# Frozen-core valence Hamiltonian and the second-order Hartree–Fock error

## 1. Premises and notation

**P1. Hamiltonian.** The nuclei are fixed. The $N$ electrons, labelled $k,l$, obey the nonrelativistic, spin-free Hamiltonian

$$H=\sum_k h(k)+\sum_{k<l}\frac{1}{r_{kl}},\qquad h=-\tfrac12\nabla^2+v_{\rm ext}.\tag{1}$$

The constant nuclear repulsion is left out. Sections 1 to 7 use Hartree atomic units.

**P2. Orbitals.** Spatial orbitals $\varphi_p$ are real and orthonormal. Two-electron integrals are written

$$(pq|rs)=\iint\frac{\varphi_p(\mathbf r)\varphi_q(\mathbf r)\,\varphi_r(\mathbf r')\varphi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r'.$$

They are unchanged by $p\leftrightarrow q$, by $r\leftrightarrow s$ and by exchange of the two pairs. The Coulomb kernel is positive definite, so they form a positive semidefinite matrix in the pair indices.

**P3. Closed-shell core.** Each of $n_c$ fixed orbitals $\varphi_c$ holds two electrons. These orbitals may come from the free atom and need not solve any equation of the system at hand. The core projector is $P=\sum_c|\varphi_c\rangle\langle\varphi_c|$, and $Q=1-P$.

**P4. Strong orthogonality.** The other $N_v=N-2n_c$ electrons have a normalised, antisymmetric function $\Psi_v$, which may be correlated. With $x=(\mathbf r,\sigma)$,

$$\int\varphi_c(\mathbf r_1)\,\Psi_v(x_1,x_2,\dots,x_{N_v})\,d\mathbf r_1=0\tag{2}$$

for every $c$, both spins $\sigma_1$ and all $x_2,\dots,x_{N_v}$. By antisymmetry the same holds for each electron. Hence (2) is equivalent to $\mathcal Q\Psi_v=\Psi_v$, where $\mathcal Q=\prod_kQ(k)$.

The Coulomb and exchange operators of a core orbital are defined by their matrix elements

$$(J_c)_{pq}=(pq|cc),\qquad (K_c)_{pq}=(pc|cq).\tag{3}$$

## 2. The valence Hamiltonian

**Step 1: second quantisation.** Complete the core orbitals to an orthonormal basis. Let $\alpha,\beta,\gamma,\delta$ run over spin orbitals, and $\mu,\nu$ over core spin orbitals. Integrals over spin orbitals include the spin sums. Then

$$H=\sum_{\alpha\beta}h_{\alpha\beta}\,\hat a^\dagger_\alpha\hat a_\beta+\tfrac12\sum_{\alpha\beta\gamma\delta}(\alpha\beta|\gamma\delta)\,\hat a^\dagger_\alpha\hat a^\dagger_\gamma\hat a_\delta\hat a_\beta.\tag{4}$$

Applying $\hat a_\mu$ to $\Psi_v$ gives $\sqrt{N_v}$ times the integral in (2). So P4 reads $\hat a_\mu|\Psi_v\rangle=0$.

**Step 2: the total state.** The antisymmetrised product of core and valence functions is

$$|\Psi\rangle=\Omega^\dagger|\Psi_v\rangle,\qquad\Omega^\dagger=\prod_\mu\hat a^\dagger_\mu.$$

With $\hat n_\mu=\hat a^\dagger_\mu\hat a_\mu$, the anticommutation rules give $\Omega\Omega^\dagger=\prod_\mu(1-\hat n_\mu)$. By Step 1 this product leaves $\Psi_v$ unchanged, so $\Psi$ is normalised. Also $\hat n_\mu\Psi=\Psi$ for every $\mu$.

**Step 3: selection rule.** An operator string that changes a core occupation sends $\Psi$ to zero or to an orthogonal state. A term of (4) therefore contributes nothing to $\langle\Psi|H|\Psi\rangle$ unless it creates the same core spin orbitals that it destroys. Three classes of terms remain.

*No core index.* The string has an even number of non-core operators and commutes with $\Omega^\dagger$. Its expectation value in $\Psi$ equals that in $\Psi_v$. These terms give the one-electron energy and the mutual repulsion of the valence electrons.

*All indices in the core.* The two-electron string is $\hat n_\mu\hat n_\nu$ for the direct pairing and $-\hat n_\mu\hat n_\nu$ for the crossed pairing, with $\mu\ne\nu$. The class contributes

$$\sum_\mu h_{\mu\mu}+\tfrac12\sum_{\mu\nu}\big[(\mu\mu|\nu\nu)-(\mu\nu|\nu\mu)\big].$$

The terms $\mu=\nu$ cancel in the bracket and may be included. For a pair of spatial orbitals, all four spin combinations contribute to the direct integral, and the two with equal spins contribute to the exchange integral. Hence

$$E_{\rm core}=2\sum_ch_{cc}+\sum_{cc'}\big[2(cc|c'c')-(cc'|c'c)\big].\tag{5}$$

*One core pair and one non-core pair.* There are four placements of the core index. For $\alpha=\beta=\mu$ and for $\gamma=\delta=\mu$, forming $\hat n_\mu$ takes an even number of transpositions. For $\alpha=\delta=\mu$ and for $\gamma=\beta=\mu$ it takes an odd number. The two placements of each kind are equal by P2, which cancels the factor $\tfrac12$. With $\hat n_\mu\to1$ the class becomes

$$\sum_{\alpha\beta\ \text{non-core}}\ \sum_\mu\big[(\alpha\beta|\mu\mu)-(\alpha\mu|\mu\beta)\big]\,\hat a^\dagger_\alpha\hat a_\beta.$$

This is a one-electron operator on the valence electrons. Both core spins enter its direct part. The core spin equal to that of $\alpha$ and $\beta$ enters its exchange part. Adding it to $h$ and using (3) gives

$$h_{\rm eff}=h+\sum_c(2J_c-K_c).\tag{6}$$

**Step 4: result.** The restriction of all sums to non-core orbitals is the projector $\mathcal Q$. Collecting the three classes,

$$\boxed{E=E_{\rm core}+\langle\Psi_v|H_{\rm val}|\Psi_v\rangle,\qquad H_{\rm val}=\mathcal Q\Big[\sum_{k=1}^{N_v}h_{\rm eff}(k)+\sum_{k<l}\frac1{r_{kl}}\Big]\mathcal Q.}\tag{7}$$

Steps 2 and 3 also hold between two different strongly orthogonal functions, with $E_{\rm core}$ multiplied by their overlap. So $E_{\rm core}+H_{\rm val}$ is $H$ restricted to the states with a filled core.

Let $E_{\rm val}$ be the lowest level of $H_{\rm val}$ among strongly orthogonal functions, and $E_0$ the ground-state energy of $H$. The Rayleigh–Ritz principle gives

$$E_{\rm core}+E_{\rm val}\ge E_0.\tag{8}$$

## 3. Forms for Monte Carlo sampling

**Variational sampling.** Let $\Psi_v$ be real and obey (2). Then $\mathcal Q$ acts as the identity on both sides of the expectation value in (7). So $E-E_{\rm core}$ is the mean, over the density $\Psi_v^2$, of the local energy

$$E_L=\sum_k\Big[-\frac{\nabla_k^2\Psi_v}{2\Psi_v}+v_{\rm ext}(\mathbf r_k)+w_k\Big]+\sum_{k<l}\frac1{r_{kl}},$$

$$w_k=\sum_c\int\frac{d\mathbf r'}{|\mathbf r_k-\mathbf r'|}\Big[2\varphi_c(\mathbf r')^2-\varphi_c(\mathbf r_k)\varphi_c(\mathbf r')\frac{\Psi_v(\mathbf r_k\to\mathbf r')}{\Psi_v}\Big].\tag{9}$$

Here $\Psi_v(\mathbf r_k\to\mathbf r')$ has electron $k$ moved to $\mathbf r'$ with its spin kept. The Coulomb part of $w_k$ is a local potential. The exchange part is nonlocal and requires ratios of the wave function.

A sum of determinants of non-core orbitals obeys (2). Its product with a Jastrow factor need not, because that factor depends on $\mathbf r_1$ and changes the integrand. Such a product must be projected with $\mathcal Q$ and normalised before (7) is applied.

**Imaginary-time projection.** $H_{\rm val}$ commutes with $\mathcal Q$, so $e^{-\tau H_{\rm val}}$ keeps a function strongly orthogonal. If the lowest level is discrete and the starting function overlaps it, the energy tends to $E_{\rm val}$ as $\tau\to\infty$. Dropping $\mathcal Q$ enlarges the space of the minimisation. The lowest level can then fall below $E_{\rm val}$, and (8) does not cover it.

**Auxiliary fields.** In a finite basis, positivity (P2) allows the factorisation $(pq|rs)=\sum_gL^g_{pq}L^g_{rs}$ with real symmetric matrices $L^g$. Inserting it in (3) and (6),

$$h_{\rm eff}=h+\sum_g\big[2L^g\operatorname{tr}(PL^g)-L^gPL^g\big].\tag{10}$$

The valence repulsion has the factors $QL^gQ$. One-electron propagators built from these and from $Qh_{\rm eff}Q$ map non-core orbitals to non-core orbitals. A walker that starts as a determinant of non-core orbitals therefore obeys (2) at every step.

## 4. Hartree–Fock error: the sign

**P5. Mean-field setting.** $N$ is even. The orbital space is finite-dimensional and contains the core orbitals. The trial states are closed-shell determinants of real orbitals.

Such a determinant is fixed by the projector $D$ on its $N/2$ occupied orbitals. For a symmetric matrix $X$ define

$$G[X]_{pq}=\sum_{rs}\big[2(pq|rs)-(pr|sq)\big]X_{rs}.$$

$G$ is linear, $G[P]=\sum_c(2J_c-K_c)$, and P2 gives $\operatorname{tr}(XG[Y])=\operatorname{tr}(YG[X])$. Equation (5), applied to all occupied orbitals, is the energy of the determinant. The energy and the Fock matrix are

$$E[D]=2\operatorname{tr}(hD)+\operatorname{tr}(DG[D]),\qquad F[D]=h+G[D].\tag{11}$$

The energy is quadratic in $D$, so its expansion terminates:

$$E[D+Y]=E[D]+2\operatorname{tr}(F[D]\,Y)+\operatorname{tr}(YG[Y]).\tag{12}$$

Take $D=P$ and let $Y$ be the projector on the occupied valence orbitals. Since $E[P]=E_{\rm core}$ and $F[P]=h_{\rm eff}$, equation (12) is then (7) for a valence determinant.

Define two minima, both attained because the sets of projectors are compact:

- $E_{\rm HF}$, the minimum of $E[D]$ over all projectors of rank $N/2$;
- $E_{\rm FC}$, the minimum over those with $DP=P$, attained at $D_0$.

The second set lies inside the first. The frozen-core error therefore satisfies

$$\Delta E\equiv E_{\rm FC}-E_{\rm HF}\ge0.\tag{13}$$

Equality holds if and only if some unconstrained minimiser has $DP=P$. The frozen orbitals need just lie in the relaxed occupied space; they need not be eigenvectors of the Fock matrix.

For two geometries A and B, the error of the energy difference is $\Delta E_A-\Delta E_B$. It can have either sign, and by (13) its modulus does not exceed the larger of the two errors.

## 5. Expansion about the frozen-core determinant

From here on $F=F[D_0]$. Indices $i,j$ label the orbitals occupied in $D_0$, which are core ($c$) or valence ($v$). Indices $a,b$ label the empty orbitals.

**Step 1: coordinates.** Every occupied space near that of $D_0$ is spanned by the vectors $\varphi_i+\sum_a\kappa_{ai}\varphi_a$, with a unique real matrix $\kappa$. Rotations among occupied orbitals, core–valence rotations included, leave $D$ unchanged and need no coordinate.

Collect these vectors as the columns of $Z$. The projector on their span is $D=Z(Z^TZ)^{-1}Z^T$, with $Z^TZ=1+\kappa^T\kappa$. Expanding the inverse, with the occupied block first,

$$Z=\begin{pmatrix}1\\ \kappa\end{pmatrix},\qquad Y=D-D_0=\begin{pmatrix}-\kappa^T\kappa&\kappa^T\\ \kappa&\kappa\kappa^T\end{pmatrix}+O(\kappa^3).\tag{14}$$

**Step 2: the Fock term of (12).** The two off-diagonal blocks contribute equally. Through second order,

$$2\operatorname{tr}(FY)=4\sum_{ai}F_{ai}\kappa_{ai}+2\sum_{abi}F_{ab}\kappa_{ai}\kappa_{bi}-2\sum_{aij}F_{ij}\kappa_{ai}\kappa_{aj}.$$

**Step 3: the interaction term of (12).** It is quadratic in $Y$, so the first-order part $Y_{ai}=Y_{ia}=\kappa_{ai}$ suffices. Each factor $Y$ has two index orders, which makes four combinations. In the direct part each gives $2(ai|bj)$. In the exchange part two give $(ab|ij)$ and two give $(aj|bi)$. Through second order,

$$\operatorname{tr}(YG[Y])=2\sum_{ai,bj}\kappa_{ai}\big[4(ai|bj)-(ab|ij)-(aj|bi)\big]\kappa_{bj}.$$

**Step 4: the sum.** Treat $\kappa_{ai}$ and $f_{ai}=F_{ai}$ as vectors in the pair index $ai$. Then

$$E(\kappa)=E_{\rm FC}+4f\cdot\kappa+2\kappa\cdot M\kappa+O(\kappa^3),\tag{15}$$

with the symmetric matrices

$$M_{ai,bj}=F_{ab}\delta_{ij}-F_{ij}\delta_{ab}+W_{ai,bj},\qquad W_{ai,bj}=4(ai|bj)-(ab|ij)-(aj|bi).\tag{16}$$

**Step 5: stationarity in the valence space.** A change with all $\kappa_{ac}=0$ keeps every core orbital in the occupied space, so it respects $DP=P$. Since $D_0$ minimises $E$ under that constraint, the linear term of (15) vanishes for all such changes:

$$F_{av}=0.\tag{17}$$

This is Brillouin's condition for the valence orbitals. It constrains neither $F_{ca}$ nor $F_{cv}$. The gradient consists of the core–empty elements $F_{ca}$ alone.

## 6. Hartree–Fock error: the order

**P6. Stable, weakly perturbed core.** The integrals depend smoothly on a parameter, such as the coupling of the atom to its surroundings. As the parameter tends to zero, $f\to0$, the lowest eigenvalue of $M$ stays above a positive constant, and the unconstrained minimiser tends to $D_0$. Orders in $f$ refer to this limit.

**Step 1: relaxation.** At the unconstrained minimiser $\kappa^*$ the gradient of (15) vanishes:

$$4f+4M\kappa^*+O(\kappa^{*2})=0.$$

By P6, $M^{-1}$ is bounded and $\kappa^*\to0$. Hence $\kappa^*=-M^{-1}f+O(f^2)$.

**Step 2: energy.** Insert this in (15). The linear term gives $-4f\cdot M^{-1}f$ and the quadratic term gives $+2f\cdot M^{-1}f$, each up to $O(f^3)$. So

$$\boxed{\Delta E=\Delta E_2+O(f^3),\qquad\Delta E_2=2f\cdot M^{-1}f.}\tag{18}$$

Using $f=-M\kappa^*+O(f^2)$, the same result is $\Delta E=2\kappa^*\cdot M\kappa^*+O(f^3)$. Stationarity at the relaxed solution has removed the term linear in the relaxation. The sign (13) came from the minimum property.

**Step 3: elimination of the valence response.** Split the pair index into a core block $C$ (pairs $ac$) and a valence block $V$ (pairs $av$). By (17), $f_V=0$. To leading order, the valence rows of $M\kappa^*=-f$ give

$$\kappa_V^*=-M_{VV}^{-1}M_{VC}\,\kappa_C^*.$$

The core rows then become $S\kappa_C^*=-f_C$, where $S$ is the Schur complement:

$$S=M_{CC}-M_{CV}M_{VV}^{-1}M_{VC},\qquad\Delta E_2=2f_C\cdot S^{-1}f_C=2\kappa_C^*\cdot S\kappa_C^*+O(f^3).\tag{19}$$

$S^{-1}$ is the core block of $M^{-1}$, so $S$ is positive definite. The error is a positive quadratic form in the core relaxation.

**Step 4: size of the relaxation.** The weight of the frozen orbitals outside the relaxed occupied space is $\eta=\operatorname{tr}[P(1-D_{\rm HF})]$. By (14), $\eta=|\kappa_C^*|^2$ to leading order. To that order $\Delta E$ lies between $2\eta$ times the lowest and $2\eta$ times the highest eigenvalue of $S$.

A spin-free one-electron observable with real symmetric matrix $A$ changes on relaxation by $2\operatorname{tr}(AY)=4\sum_{ai}A_{ai}\kappa^*_{ai}+O(f^2)$. Its frozen-core error is of first order unless that sum vanishes at first order.

## 7. The uncoupled form

Diagonalise $F$ separately within the core, valence and empty spaces. These rotations change neither $P$ nor $D_0$. Call the diagonal elements $\varepsilon_c,\varepsilon_v,\varepsilon_a$, and suppose every $\varepsilon_a$ exceeds every $\varepsilon_i$. Then

$$M=M_d+T,\qquad(M_d)_{ai,bj}=(\varepsilon_a-\varepsilon_i)\,\delta_{ab}\delta_{ij}.$$

The remainder $T$ has two parts. One is $W$, the response of the Coulomb and exchange fields. The other is the core–valence element $F_{cv}$, which the separate rotations do not remove.

The uncoupled approximation sets $T=0$. The inverse in (18) is then diagonal, and (17) removes the valence terms:

$$\boxed{\Delta E_u=2\sum_{c,a}\frac{|F_{ca}|^2}{\varepsilon_a-\varepsilon_c}.}\tag{20}$$

The sums run over spatial orbitals, and the factor 2 counts the spins.

**Effect of $F_{cv}$.** Drop $W$ but keep $F_{cv}$. Then $M$ is diagonal in $a$, and (19) gives for each $a$

$$S^{(a)}_{cc'}=(\varepsilon_a-\varepsilon_c)\,\delta_{cc'}-\sum_v\frac{F_{cv}F_{vc'}}{\varepsilon_a-\varepsilon_v}.\tag{21}$$

The subtracted matrix is positive semidefinite. As long as $S^{(a)}$ stays positive definite, core–valence mixing therefore cannot lower the estimate below (20). It produces no error when $f=0$.

**Bound on the whole omission.** Let $\rho$ be the largest modulus of an eigenvalue of $M_d^{-1/2}TM_d^{-1/2}$. As quadratic forms,

$$(1-\rho)M_d\le M\le(1+\rho)M_d.$$

For $\rho<1$ all three matrices are positive definite, and inversion reverses the order. Taking the expectation value with $f$,

$$\frac{\Delta E_u}{1+\rho}\le\Delta E_2\le\frac{\Delta E_u}{1-\rho}.\tag{22}$$

$W$ contains no factor of $f$, so $\rho$ need not vanish as $f\to0$. Equation (20) has the order of the true error, with a coefficient controlled by (22).

**Range of validity.** Equations (7) and (8) rest on P1–P4. The sign (13) adds P5. The second-order result (18) adds P6. Equation (20) adds $\varepsilon_a>\varepsilon_i$ and the omission of $T$.

## 8. Illustration: a model Ga site in GaN with 3d frozen

**Model.** The following structure is assumed.

- Shells below 3d are absorbed in $h$.
- The site is tetrahedral, which splits the five 3d orbitals into a triplet and a doublet. The doublet is coupled to nothing.
- Each triplet orbital $c$ forms a channel with one filled nitrogen-like orbital $v$ and one empty gallium-like orbital $a$. A channel holds four electrons.
- The three channels are identical, and no integral connects them. The error per site is three times the error per channel.

In the order $c,v,a$, take $D_0=\operatorname{diag}(1,1,0)$ and

$$F=\begin{pmatrix}\varepsilon_c&F_{cv}&F_{ca}\\F_{cv}&0&0\\F_{ca}&0&\varepsilon_a\end{pmatrix},\qquad h=F-G[D_0].$$

The energy zero is $\varepsilon_v$, and (17) is built in. The model sets $\varepsilon_a$ equal to the fundamental gap of GaN, 3.44 eV (compiled value, Wing 2021). All other parameters are assumed:

- $\varepsilon_c$ = −15 eV, $F_{ca}$ = 1 eV, $F_{cv}$ = 1.5 eV;
- $(cc|cc)$ = 20 eV, $(vv|vv)$ = 4 eV, $(aa|aa)$ = 4 eV;
- $(cc|vv)$ = 3 eV, $(cc|aa)$ = 5 eV, $(vv|aa)$ = 2 eV;
- $(ca|ca)$ = 0.5 eV, $(va|va)$ = 0.5 eV, $(ca|va)$ = 0.2 eV.

Integrals not related to these by symmetry are zero. The set is positive semidefinite, as P2 requires. Every result below belongs to this model, not to the material.

**Valence Hamiltonian.** By (6), the core raises the $v$ level of $h$ by $2(cc|vv)$ = 6 eV. It raises the $a$ level by $2(cc|aa)-(ca|ca)$ = 9.50 eV.

**Response matrix.** Each block of (16) is a single number:

- $M_{CC}=\varepsilon_a-\varepsilon_c+3(ca|ca)-(cc|aa)$ = 14.94 eV;
- $M_{VV}=\varepsilon_a+3(va|va)-(vv|aa)$ = 2.94 eV;
- $M_{CV}=-F_{cv}+3(ca|va)$ = −0.900 eV.

Equation (19) gives $S$ = 14.66 eV and $\Delta E_2=2F_{ca}^2/S$. Both $M_{VV}$ and $S$ are positive, so $M$ is positive definite.

**Frozen-core minimum.** With $c$ frozen, the remaining freedom is a rotation of $v$ into $a$ by an angle $\theta$. By (12) it changes the energy by

$$2M_{VV}\sin^2\theta+\big[(vv|vv)+(aa|aa)-2(vv|aa)-4(va|va)\big]\sin^4\theta.$$

Both coefficients are positive, so $D_0$ is the constrained minimum.

**Unconstrained minimum.** A determinant of the channel has one empty orbital, the unit vector $e\propto(-\kappa_{ac},-\kappa_{av},1)$, so $D=1-ee^T$. Numerical minimisation of (11) gives $\kappa_{ac}$ = −0.0676 and $\kappa_{av}$ = −0.0203. The leading-order values of Section 6 are −0.0682 and −0.0209. The core weight outside the relaxed occupied space is $\eta$ = 0.00455.

To see that this minimum is global, expand (12) about the filled channel, $D=1$:

$$E=E[1]-2\,e\cdot F[1]\,e+(ee|ee).$$

For any unit vector $u$, positivity of the integrals gives $(ee|ee)\ge2(ee|uu)-(uu|uu)$. Let $\lambda$ be the largest eigenvalue of $F[1]-J_u$, with $(J_u)_{pq}=(pq|uu)$. Then every determinant obeys

$$E\ge E[1]-(uu|uu)-2\lambda.\tag{23}$$

With $u$ the empty orbital found numerically, the numerical minimum attains this bound.

**Errors per channel**, at the assumed $F_{ca}$ and at half that value:

| Evaluation | Full $F_{ca}$ (meV) | Half $F_{ca}$ (meV) |
|---|---|---|
| Uncoupled, (20) | 108.5 | 27.11 |
| $F_{cv}$ kept, $W$ dropped, (21) | 112.4 | 28.11 |
| Coupled second order, (18) | 136.4 | 34.10 |
| Direct minimisation, (13) | 135.5 | 34.04 |

Halving $F_{ca}$ divides the directly computed error by 3.98, against 4 for a purely quadratic law.

Reversing the sign of $\varphi_a$ reverses $F_{ca}$ and leaves every other parameter unchanged. So $\Delta E$ is even in $F_{ca}$, and the remainder in (18) is of fourth order in this model. Halving $F_{ca}$ divides the remainder by 15.8, against 16 for a purely quartic law.

Direct minimisation is compared with the three second-order estimates in the plot of the error per channel against $F_{ca}$, with all other parameters held at the values listed above. The coupled result (18) follows the direct one closely up to the assumed coupling of 1 eV and rises visibly above it at stronger coupling, as the fourth-order remainder grows. The two estimates that drop $W$ are also parabolas, but their coefficients are too small, so they miss a fixed fraction of $\Delta E_2$ however weak the coupling.

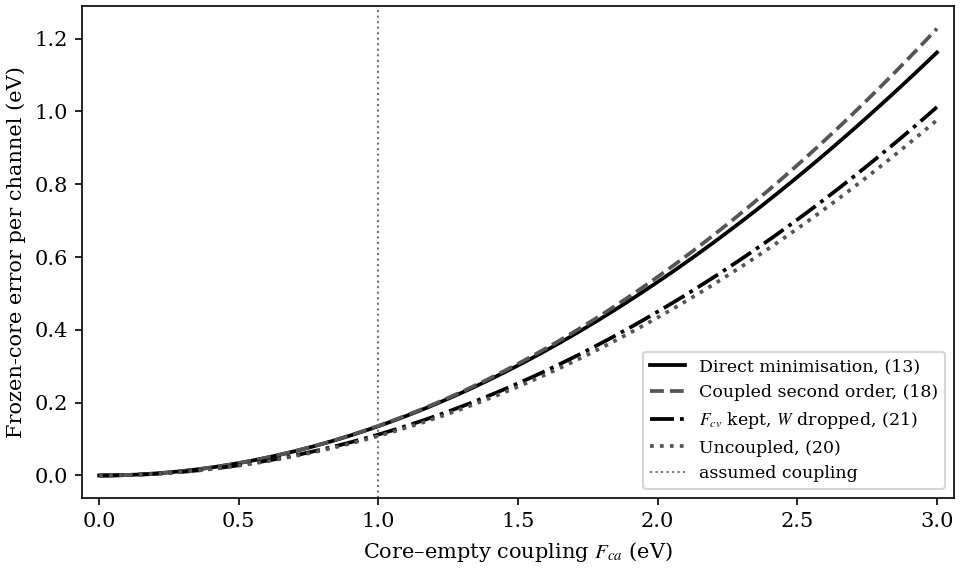

The uncoupled value lies 20 % below $\Delta E_2$ at either coupling. The larger part of this shortfall comes from $W$. With $\rho$ = 0.283, the bound (22) at full coupling places $\Delta E_2$ between 84.6 and 151 meV.

**Correlated valence function.** Diagonalise $E_{\rm core}+H_{\rm val}$ among the four valence states of zero spin projection. Its lowest level lies 31.6 meV below $E_{\rm FC}$. Diagonalising $H$ among the nine channel states of zero spin projection gives a level lower by a further 153 meV, in agreement with (8).

At $F_{ca}=0$, the determinant $D_0$ attains the bound (23) with $u=\varphi_a$, so $\Delta E=0$. The two correlated levels still differ by 17.4 meV. This difference is correlation energy involving the core, which (18) and (20) do not contain.

**Per Ga site.** At the assumed coupling, freezing the 3d shell raises the Hartree–Fock energy of the model by 0.406 eV. The coupled second-order formula gives 0.409 eV, and the uncoupled sum gives 0.325 eV.